# Mean escape time of a vacancy flickering between two sites

## A. Premises and conventions

A single vacancy moves on a fixed network of sites by instantaneous hops. Two neighbouring sites, labelled 1 and 2, form the pair. All other sites are outside the pair. The premises are as follows.

1. The rate of the hop from 1 to 2 is $k_{12}$, and that of the hop from 2 to 1 is $k_{21}$. The first index is the starting site.
2. The exit rate $e_i$ is the sum of the rates $w_{ij}$ of all hops from site $i$ of the pair to sites $j$ outside it: $e_i=\sum_j w_{ij}$.
3. All rates are constant in time. The probability of a hop in the next short interval depends on the present site and on nothing earlier, so the motion is a continuous-time Markov process.
4. The four rates $k_{12}$, $k_{21}$, $e_1$ and $e_2$ are positive.

The clock starts with the vacancy on site 1. The escape time $t_{\rm esc}$ is the moment of the first hop to an outside site, and $\tau_1$ denotes its mean. The corresponding mean for a start on site 2 is $\tau_2$. Three abbreviations are used throughout:

$$r_1=k_{12}+e_1,\qquad r_2=k_{21}+e_2,\qquad D=e_1e_2+e_1k_{21}+e_2k_{12}.$$

Multiplying out the first two gives

$$r_1r_2-k_{12}k_{21}=k_{12}e_2+e_1k_{21}+e_1e_2=D. \tag{1}$$

By premise 4, $D>0$.

## B. One visit to one site

Let $q(t)$ be the probability that a vacancy which arrived on site $i$ at time zero has not yet hopped. The total rate of hopping away is $r_i$, so $dq/dt=-r_iq$ with $q(0)=1$. Hence $q(t)=e^{-r_it}$, and the mean length of a visit is

$$\int_0^\infty e^{-r_it}\,dt=\frac1{r_i}. \tag{2}$$

When the hop occurs, its kind is chosen in proportion to the rates. The visit ends with a hop to the other site of the pair with probability

$$a_1=\frac{k_{12}}{r_1},\qquad a_2=\frac{k_{21}}{r_2}, \tag{3}$$

and with an exit with probability $e_i/r_i=1-a_i$. The rates are constant, so this choice is independent of the length of the visit.

## C. Summation over all flickering paths

A vacancy that starts on site 1 visits the sites in the order 1, 2, 1, 2, and so on, until it exits. Its visit number $n+1$ to site 1 takes place if $n$ round trips have been completed, which has probability $(a_1a_2)^n$. Its visit number $n+1$ to site 2 requires one further internal hop and has probability $(a_1a_2)^na_1$.

By the Markov property, each visit that takes place has the mean length (2), whatever came before. All terms are non-negative, so the expectation of the sum of visit lengths equals the sum of their expectations. The mean total times spent on the two sites before escape are therefore

$$\theta_1=\frac1{r_1}\sum_{n=0}^\infty(a_1a_2)^n,\qquad
\theta_2=\frac{a_1}{r_2}\sum_{n=0}^\infty(a_1a_2)^n .$$

Since $e_1$ and $e_2$ are positive, $a_1a_2<1$ and the geometric series converges. With (1) and (3) its sum is

$$\frac1{1-a_1a_2}=\frac{r_1r_2}{r_1r_2-k_{12}k_{21}}=\frac{r_1r_2}{D}.$$

Insertion gives

$$\theta_1=\frac{r_2}{D}=\frac{k_{21}+e_2}{D},\qquad \theta_2=\frac{a_1r_1}{D}=\frac{k_{12}}{D}. \tag{4}$$

Until it escapes, the vacancy is on one of the two sites, so $\tau_1=\theta_1+\theta_2$:

$$\boxed{\;\tau_1=\frac{k_{12}+k_{21}+e_2}{e_1e_2+e_1k_{21}+e_2k_{12}}\;} \tag{5}$$

Exchanging the labels 1 and 2 leaves $D$ unchanged and gives the mean for a start on site 2:

$$\tau_2=\frac{k_{12}+k_{21}+e_1}{D}. \tag{6}$$

No ratio of rates was assumed to be small.

## D. Exit site and number of hops

An event that replaces the flicker also needs a destination. Each visit to site $i$ ends with a hop to the outside site $j$ with probability $w_{ij}/r_i$, and the mean number of visits to site $i$ is $r_i\theta_i$. At most one exit occurs, so its probability equals its mean number:

$$p_{i\to j}=w_{ij}\theta_i . \tag{7}$$

Summed over destinations, the probabilities of leaving through site 1 and through site 2 are

$$p_1=e_1\theta_1=\frac{e_1(k_{21}+e_2)}{D},\qquad p_2=e_2\theta_2=\frac{e_2k_{12}}{D}. \tag{8}$$

Their numerators add up to $D$, so $p_1+p_2=1$ and escape is certain.

The mean number $H$ of internal hops follows from the same path probabilities. At least $2n+1$ internal hops occur with probability $(a_1a_2)^na_1$, and at least $2n+2$ with probability $(a_1a_2)^{n+1}$. The mean of a non-negative integer is the sum over $m\ge1$ of the probabilities that it is at least $m$. Hence

$$H=\frac{a_1+a_1a_2}{1-a_1a_2}=\frac{k_{12}r_2+k_{12}k_{21}}{D}=\frac{k_{12}(2k_{21}+e_2)}{D}. \tag{9}$$

A hop-by-hop simulation executes $H+1$ hops on average for each stay that starts on site 1, the last of them being the exit.

## E. What the single event preserves

Consider a coarse simulation that treats a whole stay in the pair as one event. On entry at site 1 it draws the destination from (7) and advances the clock by $\tau_1$. On entry at site 2 it uses the same expressions with the labels exchanged. Outside the pair it proceeds hop by hop.

**Statement.** The mean time to reach any set $B$ of outside sites is the same in the coarse and in the hop-by-hop simulation.

**Proof.** Let $Y_0,Y_1,\dots$ be the sites occupied at the start of successive coarse steps. Inside the pair, a step is a whole stay; outside, it is one hop. By (7), the sequence $Y_n$ has the same transition probabilities in both simulations. Let $h_n$ be the duration of step $n$, and let $\chi_n$ be 1 if none of $Y_0,\dots,Y_n$ lies in $B$, and 0 otherwise. The time to reach $B$ is $\sum_n\chi_nh_n$.

Given $Y_0,\dots,Y_n$, the mean of $h_n$ is a function $m(Y_n)$ of the present site alone. It equals $\tau_1$ or $\tau_2$ for an entry at site 1 or 2, and the inverse of the total hopping rate for an outside site. This holds in both simulations. All terms are non-negative, so the mean time is $\sum_n\langle\chi_n\,m(Y_n)\rangle$, where the brackets denote the expectation. This sum depends only on the law of the sequence $Y_n$, which the two simulations share. ∎

The proof conditions on the sites up to the start of a step, not on the destination. The distinction matters because the duration of a stay and its exit site are correlated. Given an exit through site 1, the number $n$ of completed round trips has weights proportional to $(a_1a_2)^n$. Given an exit through site 2, the weights are the same. The path through site 2 contains one additional visit to site 2, and visit lengths are independent of the choice of hop. Thus

$$\langle t_{\rm esc}\rangle_{\text{exit through 2}}-\langle t_{\rm esc}\rangle_{\text{exit through 1}}=\frac1{r_2}. \tag{10}$$

The mean (5) is the average of these two conditional means with the weights $p_1$ and $p_2$.

## F. Distribution of the escape time

Let $P_i(t)$ be the probability that the vacancy has not escaped by time $t$ and is on site $i$. Gain and loss by hops give

$$\dot P_1=-r_1P_1+k_{21}P_2,\qquad \dot P_2=k_{12}P_1-r_2P_2, \tag{11}$$

with $P_1(0)=1$ and $P_2(0)=0$. Differentiating the first equation, inserting the second, and replacing $k_{21}P_2$ by $\dot P_1+r_1P_1$ gives

$$\ddot P_1+(r_1+r_2)\dot P_1+D\,P_1=0 .$$

The same elimination with the labels exchanged gives this equation for $P_2$. Its solutions are combinations of $e^{-\lambda_+t}$ and $e^{-\lambda_-t}$ with

$$\lambda_\pm=\frac{r_1+r_2\pm\Delta}{2},\qquad \Delta=\sqrt{(r_1-r_2)^2+4k_{12}k_{21}} . \tag{12}$$

Here $\Delta>0$, $\lambda_++\lambda_-=r_1+r_2$ and $\lambda_+\lambda_-=D$, so both decay rates are positive and distinct. From (11), the initial slopes are $\dot P_1(0)=-r_1$ and $\dot P_2(0)=k_{12}$. They fix the coefficients:

$$P_1=\frac{(\lambda_+-r_1)e^{-\lambda_-t}+(r_1-\lambda_-)e^{-\lambda_+t}}{\Delta},\qquad
P_2=\frac{k_{12}\left(e^{-\lambda_-t}-e^{-\lambda_+t}\right)}{\Delta}. \tag{13}$$

The survival probability $S=P_1+P_2$ is

$$S(t)=A\,e^{-\lambda_-t}+(1-A)\,e^{-\lambda_+t},\qquad A=\frac{\lambda_+-e_1}{\Delta}. \tag{14}$$

Its integral reproduces (5) by a second route:

$$\int_0^\infty S\,dt=\frac{A}{\lambda_-}+\frac{1-A}{\lambda_+}=\frac{\lambda_-+A\Delta}{D}=\frac{r_1+r_2-e_1}{D}=\tau_1 .$$

For the second moment, write $s=r_1+r_2$. Integration by parts gives

$$\langle t_{\rm esc}^2\rangle=2\int_0^\infty tS\,dt=2\,\frac{A\lambda_+^2+(1-A)\lambda_-^2}{D^2}=2\,\frac{\lambda_-^2+(\lambda_+-e_1)s}{D^2}.$$

Since $\lambda_-^2+\lambda_+s=\lambda_-^2+\lambda_+^2+\lambda_+\lambda_-=s^2-D$, the numerator is $s(s-e_1)-D$. With $\tau_1=(s-e_1)/D$,

$$\langle t_{\rm esc}^2\rangle-2\tau_1^2=\frac{2\left[e_1(s-e_1)-D\right]}{D^2}.$$

The bracket equals $e_1(k_{12}+k_{21}+e_2)-D=k_{12}(e_1-e_2)$. The variance therefore satisfies

$$\operatorname{Var}(t_{\rm esc})-\tau_1^2=\frac{2k_{12}(e_1-e_2)}{D^2}. \tag{15}$$

An exponential distribution has a variance equal to the square of its mean. By (15), the escape time can be exponential only if $e_1=e_2$. Conversely, if $e_1=e_2=e$, adding the equations (11) gives $\dot S=-eS$, and the escape time is exponential with mean $1/e$. For unequal exit rates, an exponential waiting time with mean $\tau_1$ preserves the mean but not the distribution.

The complete distribution can still be drawn as one event. The probability density for escape at time $t$ through site $i$ is $e_iP_i(t)$, and the two densities add up to $-\dot S(t)$. Draw $u$ uniformly between 0 and 1 and solve $S(t)=u$. The root is unique, because $S$ falls strictly from 1 to 0. The probability that the root exceeds $t$ is the probability that $u<S(t)$, which is $S(t)$ as required. Then choose site $i$ with probability $e_iP_i/(e_1P_1+e_2P_2)$ at that time, and destination $j$ with probability $w_{ij}/e_i$.

## G. Limit of fast internal hops

Let both internal rates grow by a common factor while $e_1$, $e_2$ and $k_{12}/k_{21}$ stay fixed. In (5), the terms without an internal rate then drop out, and $\tau_1$ tends to

$$\tau_{\rm f}=\frac{k_{12}+k_{21}}{e_1k_{21}+e_2k_{12}} . \tag{16}$$

Equivalently, $1/\tau_{\rm f}=\pi_1e_1+\pi_2e_2$, where $\pi_1=k_{21}/(k_{12}+k_{21})$ and $\pi_2=k_{12}/(k_{12}+k_{21})$ are the stationary occupations of a pair without exits. Subtracting (16) from (5) over a common denominator gives the relative difference at finite rates:

$$\frac{\tau_1-\tau_{\rm f}}{\tau_{\rm f}}=\frac{e_2k_{12}(e_2-e_1)}{D\,(k_{12}+k_{21})}. \tag{17}$$

## H. Illustration: a shallow double well in amorphous Ta₂O₅

The model system is one oxygen vacancy in a shallow double well in amorphous Ta₂O₅ at 350 K. Each site has one outward hop. Every rate is assumed to follow the Arrhenius form $\nu\,e^{-E/k_{\rm B}T}$ with a common assumed prefactor $\nu=$ 10¹³ s⁻¹. The barrier $E$ is measured from the minimum of the starting site.

The assumed barrier from site 1 to site 2 is 0.20 eV, and site 2 is assumed to lie 0.05 eV above site 1. Both internal hops cross the same saddle, so the return barrier is the difference of these two energies. This makes $k_{12}/k_{21}$ equal to the Boltzmann factor of the energy difference. The exit barriers are assumed to be 0.60 eV from site 1 and 0.50 eV from site 2.

| Hop | Barrier (eV) | Rate (s⁻¹) |
|---|---|---|
| 1 to 2, $k_{12}$ | 0.20 | 1.32 × 10¹⁰ |
| 2 to 1, $k_{21}$ | 0.15 | 6.92 × 10¹⁰ |
| exit from 1, $e_1$ | 0.60 | 2.29 × 10⁴ |
| exit from 2, $e_2$ | 0.50 | 6.31 × 10⁵ |

Equation (5) gives a mean escape time $\tau_1=$ 8.31 × 10⁻⁶ s. If the internal hops were switched off, the mean from site 1 would be $1/e_1=$ 4.36 × 10⁻⁵ s. Access to the lower exit barrier of site 2 shortens the stay.

The passage from the general means (5) and (6) to the fast-hop limit (16) is illustrated by varying the barrier from site 1 to site 2 at 350 K, with the energy difference of 0.05 eV and the exit barriers of 0.60 eV and 0.50 eV held fixed. The plot shows $\tau_1$ and $\tau_2$ divided by $\tau_{\rm f}$, which does not depend on the varied barrier. At low barriers both ratios are close to 1, so the starting site hardly matters; at high barriers they separate and level off near $1/(e_1\tau_{\rm f})=$ 5.25 and $1/(e_2\tau_{\rm f})=$ 0.191, the values without internal hops.

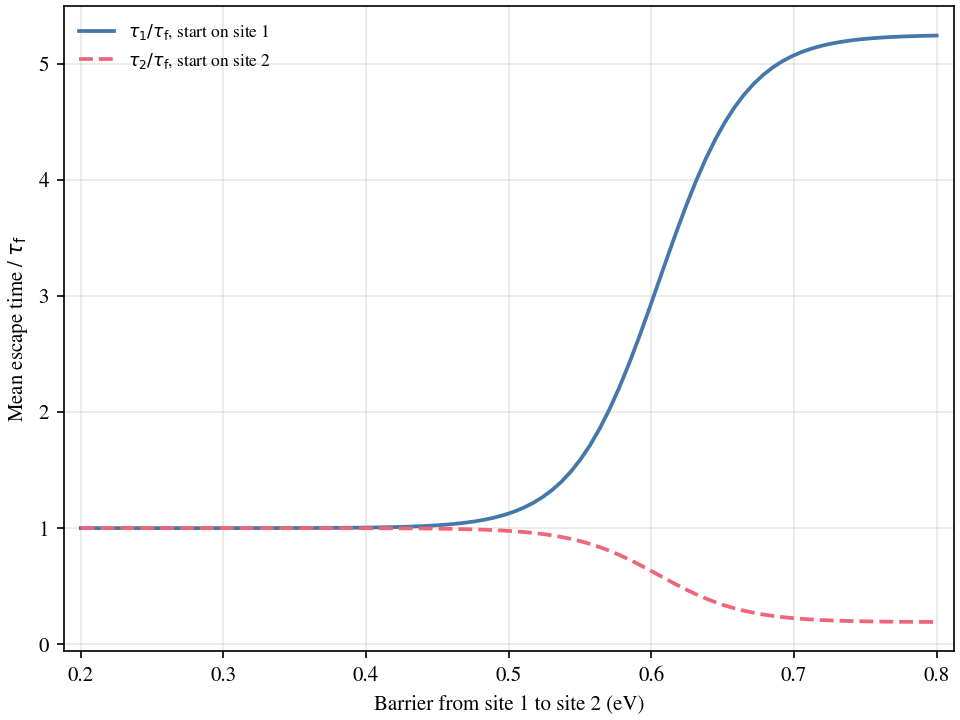

By (8), the vacancy leaves through site 1 with probability 0.160 and through site 2 with probability 0.840. By (9), the stay contains 1.84 × 10⁵ internal hops on average. The single event replaces all of them together with the final exit hop.

By (10), exits through site 2 take on average 1.45 × 10⁻¹¹ s longer than exits through site 1. By (15), the variance lies below $\tau_1^2$ by the fraction 2.36 × 10⁻⁶ of $\tau_1^2$. By (17), $\tau_1$ exceeds the fast-hop limit by the fraction 6.20 × 10⁻⁶ of that limit. For these assumed barriers, one event with mean duration 8.31 × 10⁻⁶ s and the exit probabilities above therefore preserves the mean time to reach any outside target.